# Decay of film waviness under a half-space pad

## Setup and conventions

A polysilicon film carries parallel ridges of wavelength $\lambda$. The $x$ axis runs across the ridges, $y$ along them, and $z$ points from the contact plane into the pad. The film surface, measured along $+z$, is

$$h(x,t)=\bar h(t)+a(t)\cos kx,\qquad k=\frac{2\pi}{\lambda}.$$

The amplitude $a$ is half the peak-to-valley height. The premises are:

- The film and wafer are rigid. The pad is linear elastic, isotropic and flat when unloaded, with Young's modulus $E$, Poisson's ratio $\nu$ and $E^*=E/(1-\nu^2)$.
- The contact is full, frictionless and free of adhesion, and the slope $ka$ is small compared with 1.
- The pad responds quasistatically, in plane strain ($\varepsilon_{yy}=0$), under a fixed mean pressure $P_0$.
- Removal follows Preston's law, $\partial h/\partial t=-K_pVp$, with constant coefficient $K_p$ and sliding speed $V$. The film is nowhere cleared.

The contact pressure is written $p=P_0+p_1\cos kx$. The task is to find $p_1$ for a given $a$, and from it the decay time $\tau$ of the waviness.

The worked case has $\lambda=$ 500 µm, $a(0)=$ 5 nm, a mean film thickness of 500 nm, $P_0=$ 20 kPa and $V=$ 1 m/s. The model pad has assumed values $E=$ 300 MPa, $\nu=$ 0.3 and thickness $H=$ 2 mm. The Preston coefficient is assumed to be 10⁻¹³ Pa⁻¹. The numerical results below belong to this model.

## Wrong attempt: the pad as a bed of springs

**This derivation is wrong. Its result must not be used.**

Cut the pad into independent columns of height $H$, each free to widen along $x$ and held along $y$. A column then has stress $E^*$ times its strain. A ridge shortens its column by $a$ more than the mean, so the extra strain is $a/H$ and

$$p_1=\frac{E^*}{H}\,a .\qquad\text{(wrong)}$$

Preston's law gives $\dot a=-K_pVE^*a/H$, hence

$$\tau_{\text{spring}}=\frac{H}{K_pVE^*}.\qquad\text{(wrong)}$$

For the worked case this yields 60.7 s.

## The symptom

The answer contains the pad thickness but not the wavelength. Let $H$ grow without limit at fixed $a$, so that the pad becomes a half-space. The spring formula then gives $p_1\to0$, a uniform pressure.

A uniform pressure moves the surface of a laterally uniform pad by the same amount everywhere. The surface stays flat, so it cannot touch both ridges and troughs. This contradicts the premise of full contact.

## The faulty line

The fault is $p_1=(E^*/H)\,a$. It makes the stiffness $p_1/a$ independent of $k$, because it spreads the extra strain evenly over the whole thickness and lets neighbouring columns slide past each other without shear stress. In a continuous half-space pad, shear stress couples the columns, and the depth of the disturbance is set by $\lambda$.

## Mended derivation

**Stress in the pad.** Take tensile stress as positive. The uniform load $P_0$ adds no waviness, so by linearity the wavy part can be solved alone. Its surface conditions are $\sigma_{zz}=-p_1\cos kx$ and $\sigma_{xz}=0$ at $z=0$, and it must vanish at great depth. The Airy stress function

$$\phi=\frac{p_1}{k^2}(1+kz)e^{-kz}\cos kx$$

satisfies $\nabla^4\phi=0$. Its stresses are

$$\sigma_{zz}=\frac{\partial^2\phi}{\partial x^2}=-p_1(1+kz)e^{-kz}\cos kx,$$

$$\sigma_{xx}=\frac{\partial^2\phi}{\partial z^2}=-p_1(1-kz)e^{-kz}\cos kx,$$

$$\sigma_{xz}=-\frac{\partial^2\phi}{\partial x\,\partial z}=-p_1kz\,e^{-kz}\sin kx .$$

They meet all the conditions.

**Surface displacement.** Hooke's law in plane strain reads

$$\varepsilon_{zz}=\frac{1}{E^*}\left(\sigma_{zz}-\frac{\nu}{1-\nu}\sigma_{xx}\right).$$

The wavy displacement vanishes at great depth, so $u_z(x,0)=-\int_0^\infty\varepsilon_{zz}\,dz$. The two integrals needed are

$$\int_0^\infty(1+kz)e^{-kz}dz=\frac{2}{k},\qquad \int_0^\infty(1-kz)e^{-kz}dz=0 .$$

Therefore

$$u_z(x,0)=\frac{2p_1}{kE^*}\cos kx .$$

**Pressure.** In full contact the wavy part of $u_z(x,0)$ equals $a\cos kx$. Thus

$$p_1=\frac{kE^*}{2}\,a=\frac{\pi E^*}{\lambda}\,a .$$

The spring formula would need a column height of $\lambda/\pi$ in place of $H$, a different height for each wavelength.

**Decay.** The part of Preston's law proportional to $\cos kx$ is

$$\frac{da}{dt}=-\frac{\pi K_pVE^*}{\lambda}\,a .$$

Its solution is

$$\boxed{a(t)=a(0)\,e^{-t/\tau},\qquad \tau=\frac{\lambda}{\pi K_pVE^*}}$$

Halving the wavelength halves the decay time.

**Condition for full contact.** Without adhesion the pressure cannot be negative. Its lowest value, in the troughs, is $P_0-p_1$, so

$$a\le a_{\max}=\frac{P_0\lambda}{\pi E^*}.$$

Since $a$ decreases, a surface that meets this condition at the start continues to meet it.

**Film consumed.** The mean surface recedes at the rate $K_pVP_0$. During one decay time it loses $K_pVP_0\tau=a_{\max}$. Reducing the amplitude tenfold takes a time $\tau\ln10$ and a mean removal of $a_{\max}\ln10$.

## Size of the error

At the depth $H$ of the model pad, the half-space solution has a normal-stress wave of 3.2 × 10⁻¹⁰ times its surface amplitude. The worked case therefore uses the half-space result. The starting amplitude lies below $a_{\max}$, so the contact is full from the start.

| Quantity | Spring bed (wrong) | Half-space |
|---|---:|---:|
| Decay time, s | 60.7 | 4.83 |
| Time for tenfold reduction, s | 140 | 11.1 |
| Mean film removal in that time, nm | 279 | 22.2 |
| Largest amplitude in full contact, nm | 121 | 9.66 |

Each entry in the wrong column is too large by the same factor,

$$\frac{\tau_{\text{spring}}}{\tau}=\frac{\pi H}{\lambda},$$

which is 12.6 here. A polish timed by the spring formula for a tenfold reduction would remove 257 nm more polysilicon than that reduction requires.

How does the error in the decay time depend on the wavelength? The plot shows both decay times against $\lambda$ on logarithmic axes, with $H=$ 2 mm, $E=$ 300 MPa, $\nu=$ 0.3, $K_p=$ 10⁻¹³ Pa⁻¹ and $V=$ 1 m/s held fixed. The half-space time falls in proportion to $\lambda$ as the ridges become finer, while the wrong spring-bed time stays at 60.7 s, so the factor between them grows towards short wavelengths.

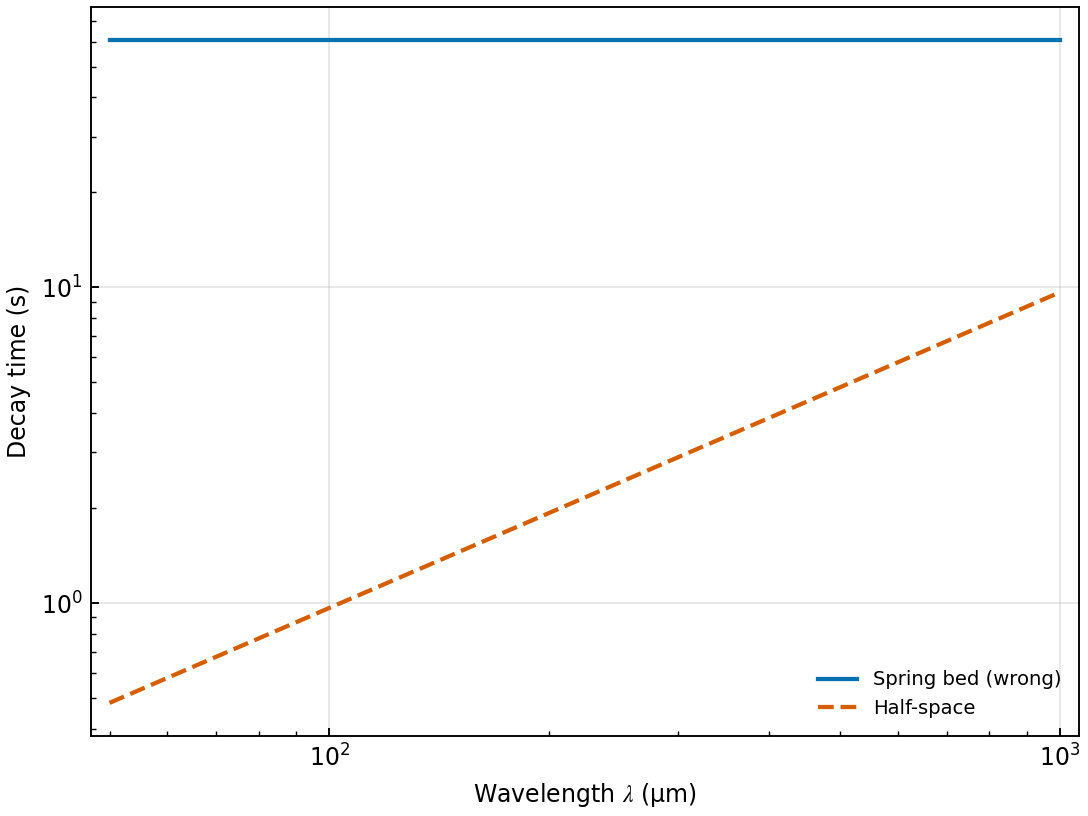

The error also affects the contact check. An amplitude of 50 nm passes the spring-bed limit but exceeds the half-space limit. For that surface the pad leaves the troughs, and the exponential law derived for full contact does not apply at the start.